# Lifetime ratios from a bent Weibull plot: how six changes act

## The stack and the question

A model SiO2/Al2O3 gate stack is measured on three capacitor areas: $A_S$ = 10⁻⁶ cm², $A_M$ = 10⁻⁵ cm² and $A_L$ = 10⁻⁴ cm². On capacitor M, half of the samples have broken down after 2000 s. The Weibull plot of the stack is bent: its slope is larger at low failure fractions than at high ones.

The baseline task is to find the ratio of the median lifetime on L to that on M. Then one condition at a time is changed:

1. The lifetime is read at a much lower failure fraction.
2. The target is the small capacitor S instead of L.
3. The target is a product area larger than L.
4. The stress voltage is raised.
5. The bend lies at a higher failure fraction.
6. The slope is taken from capacitor S instead of M.

In which direction does each change move the lifetime ratio, and by how much?

## The scaling rule

Let $F(t;A)$ be the fraction of capacitors of area $A$ that have failed by time $t$. The weibit is

$$W(t;A)=\ln[-\ln(1-F(t;A))].$$

The premise is that a capacitor consists of statistically identical, independent area elements and fails when its first element fails. Survival probabilities then multiply:

$$1-F(t;A_2)=[1-F(t;A_1)]^{A_2/A_1}.$$

Taking the logarithm, changing the sign and taking the logarithm again gives

$$W(t;A_2)=W(t;A_1)+\ln r,\qquad r=\frac{A_2}{A_1}.$$

Now fix one weibit $W_0$ for both areas. Let $t_1$ be the time at which area $A_1$ reaches it, and $t_2$ the time at which area $A_2$ reaches it. At $t_2$ the curve of $A_1$ stands at $W_0-\ln r$. With the local slope $b=dW/d\ln t>0$, measured at $A_1$ and written as a function of $W$, integration along this one curve gives

$$\ln\frac{t_2}{t_1}=-\int_{W_0-\ln r}^{W_0}q(W)\,dW,\qquad q(W)=\frac{1}{b(W)}.$$

The function $q$ is the change in log time per weibit. The predictions below follow from two questions: which window of $W$ is integrated, and how large is $q$ there? For $r<1$ the lower limit lies above the upper one, and the integral changes sign.

## A bent curve with a closed integral

For capacitor M the model assumes

$$q(W)=\frac{1}{b_u}-\frac{\delta}{1+e^{W-W_c}},\qquad \delta=\frac{1}{b_u}-\frac{1}{b_l}.$$

The assumed parameters are an upper slope $b_u$ = 1, a lower slope $b_l$ = 2.5 and a bend centre $W_c$ = −2. Far above $W_c$ the slope tends to $b_u$; far below, it tends to $b_l$. Since $\delta>0$, $q$ rises with $W$.

Integration gives, up to a constant,

$$\ln t=\frac{W}{b_u}+\delta\ln(1+e^{W_c-W}).$$

With $H_0=e^{W_0}=-\ln(1-F_0)$ and $H_c=e^{W_c}$, the lifetime ratio becomes

$$\rho=\frac{t_2}{t_1}=r^{-1/b_u}\left[\frac{1+rH_c/H_0}{1+H_c/H_0}\right]^{\delta}.$$

**Baseline.** For the median, $F_0$ = 0.5 and $W_0$ = −0.367. The step from M to L has $r$ = 10, so the window runs from −2.67 to −0.367. The result is $\rho$ = 0.172, which puts the median lifetime on L at 344 s.

## Change 1: a lower failure fraction

The fraction is lowered from 0.5 to 0.001; the areas stay M and L.

**Reasoning.** The window keeps its width $\ln r$ but slides down the curve, where $q$ is smaller. The integral shrinks, so the ratio rises towards 1. The new upper limit, $W_1$ = −6.91, lies below the bend centre. Throughout the window, $q$ lies between $1/b_l$ and $q(W_1)$. The ratio must therefore lie between $r^{-q(W_1)}$ = 0.394 and $r^{-1/b_l}$ = 0.398.

**Calculation.** The closed formula gives $\rho$ = 0.397, against 0.172 at the median. The same increase in area costs a smaller factor in lifetime at the lower fraction.

## Change 2: a smaller target area

The target is S instead of L, again at the median. The area ratio is now $r=A_S/A_M$ = 0.100.

**Reasoning.** The smaller capacitor lives longer, so the ratio exceeds 1. The step has the same size in $\ln r$ as the baseline step, but its window lies above $W_0$ instead of below it. There $q$ is larger, so the gain factor on S must exceed the loss factor on L, which is $1/\rho$ = 5.81. Since $q$ lies between $q(W_0)$ and $1/b_u$ in the new window, the gain lies between 7.98 and 10.

**Calculation.** The formula gives $t_S/t_M$ = 9.09, hence a median lifetime of 1.82 × 10⁴ s on S.

The three medians also reveal the bend. The apparent slope

$$\bar b=-\frac{\ln r}{\ln\rho}$$

is the harmonic mean of $b$ over the window. It is 1.04 between S and M, and 1.31 between M and L. A straight Weibull plot would give the same value for both pairs.

## Change 3: a larger target area

The target is a product area of 10⁻² cm² instead of L. The reference is still M and the fraction still the median.

**Reasoning.** The larger area fails sooner, so the ratio falls below the baseline. The window now extends further down, and the added part has a smaller $q$ than the baseline part. Each added decade of area therefore costs a smaller factor than the first decade did. In the added part $q$ lies between $1/b_l$ and $q(W_0-\ln r)$, with the baseline $r$. This bounds the new ratio between 0.0107 and 0.0273.

**Calculation.** The formula gives $\rho$ = 0.0213. Applying the baseline factor once for each of the three decades would give 0.00509, which underestimates the lifetime by a factor of 4.19.

The plot below shows the lifetime ratio relative to M against the target area, at the median and at a failed fraction of 0.001, with $b_u$ = 1, $b_l$ = 2.5 and $W_c$ = −2 held fixed. The straight line applies the baseline factor to every decade of area; it meets the median curve at $A_M$ and $A_L$ and falls below it for both smaller and larger targets. At the lower fraction the ratio changes less with area.

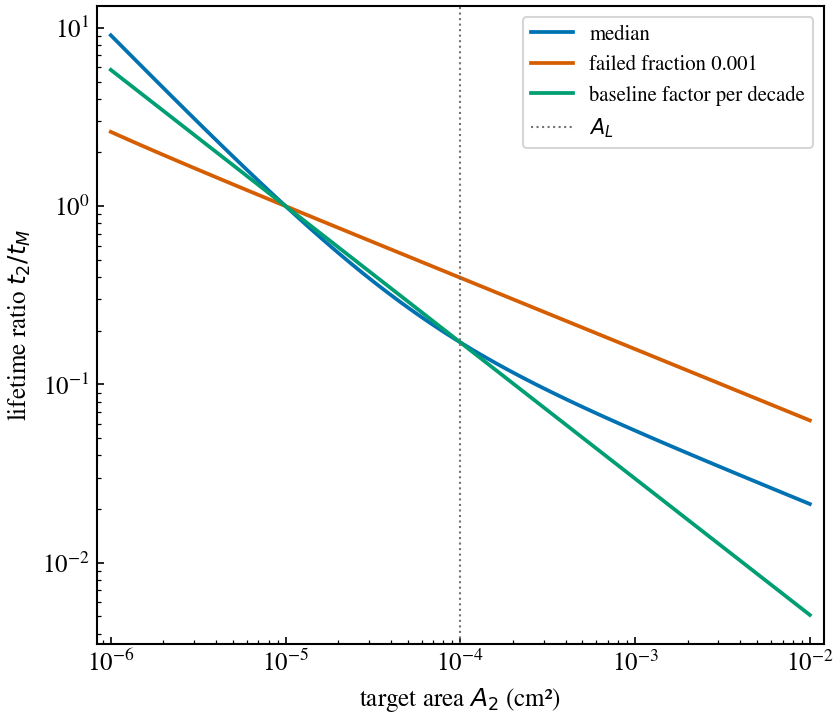

The lower end of the window also states which data the projection needs. The curve of M must be known down to a failed fraction of 6.93 × 10⁻⁴. At the same time on L, the failed fraction is 0.00691. The large capacitor thus reaches the required part of the curve at a higher fraction.

## Change 4: a higher stress voltage

The model assumes that the higher voltage divides the failure time at every weibit by the same factor, $g$ = 50.

**Reasoning.** On the axis of $\ln t$, the whole curve moves left by $\ln g$. A parallel shift leaves $b(W)$ unchanged, and the window is unchanged too. The lifetime ratio does not respond, while each lifetime falls by the factor $g$.

**Calculation.** The medians become 40 s on M and 6.88 s on L. Their ratio is still 0.172. If the voltage also changed $b(W)$, the premise of a common factor would be violated, and the integral would have to be evaluated with the new slope.

## Change 5: a bend at a higher failure fraction

The bend centre of M is raised by an assumed 1 weibit. Both limiting slopes, the areas and the fraction stay fixed.

**Reasoning.** More of the window now belongs to the steep branch. There $q$ is smaller, so the ratio rises. The size follows from a symmetry: $q$ depends on $W-W_c$ alone, so raising $W_c$ has the same effect on the ratio as lowering $W_0$ by the same amount. Differentiating the integral with respect to its limits gives

$$\frac{\partial\ln\rho}{\partial W_c}=q(W_0)-q(W_0-\ln r).$$

For the baseline window this sensitivity is 0.299. To first order, the ratio is multiplied by 1.35 and becomes 0.232.

**Calculation.** With the raised bend, the closed formula gives $\rho$ = 0.234.

## Change 6: the slope comes from another capacitor

The step is again from M to L at the median, but the slope is measured on S.

**Reasoning.** The lifetimes of M and L do not depend on which capacitor supplied the slope, so a correct calculation must return the baseline. The window, however, has to move. At any given time the curves of S and M have the same slope but different weibits:

$$b_S(W)=b_M\!\left(W+\ln\frac{A_M}{A_S}\right).$$

For a slope measured on a general reference area $A_R$, the rule reads

$$\ln\frac{t_2}{t_1}=-\int_{W_0-\ln(A_2/A_R)}^{W_0-\ln(A_1/A_R)}\frac{dW}{b_R(W)}.$$

With S as reference, both limits lie lower by $\ln(A_M/A_S)$ than with M. If the window is left where it was for M, the integral covers a part of the curve that is too shallow, and the predicted lifetime on L is too short.

**Calculation.** The moved window returns 0.172. The unmoved window gives 0.110, too low by a factor of 1.56. The wrong value can be identified: because the areas are equally spaced in $\ln A$, the unmoved window on S covers the stretch of curve that belongs to the step between S and M. The result is $t_M/t_S$, the inverse of the ratio found in change 2.

## Summary of the responses

| Condition | Lifetime ratio | Reason |
|---|---|---|
| Baseline, M to L at the median | 0.172 | window crosses the bend |
| 1. Lower failure fraction | 0.397 | window slides to smaller $q$ |
| 2. Target S | 9.09 | window lies above $W_0$ |
| 3. Larger product area | 0.0213 | window extends downwards |
| 4. Higher voltage, common time factor | 0.172 | $b(W)$ is unchanged |
| 5. Bend raised | 0.234 | more of the window is steep |
| 6. Slope from S, window moved | 0.172 | same stretch of curve |
| 6. Slope from S, window not moved | 0.110 | wrong stretch of curve |

The numbers belong to the model with its assumed slopes and bend. The integral rule itself needs identical, independent area elements and a positive slope throughout the window. To predict a response, first locate the window on the curve of the reference area, then compare $1/b$ inside it before and after the change.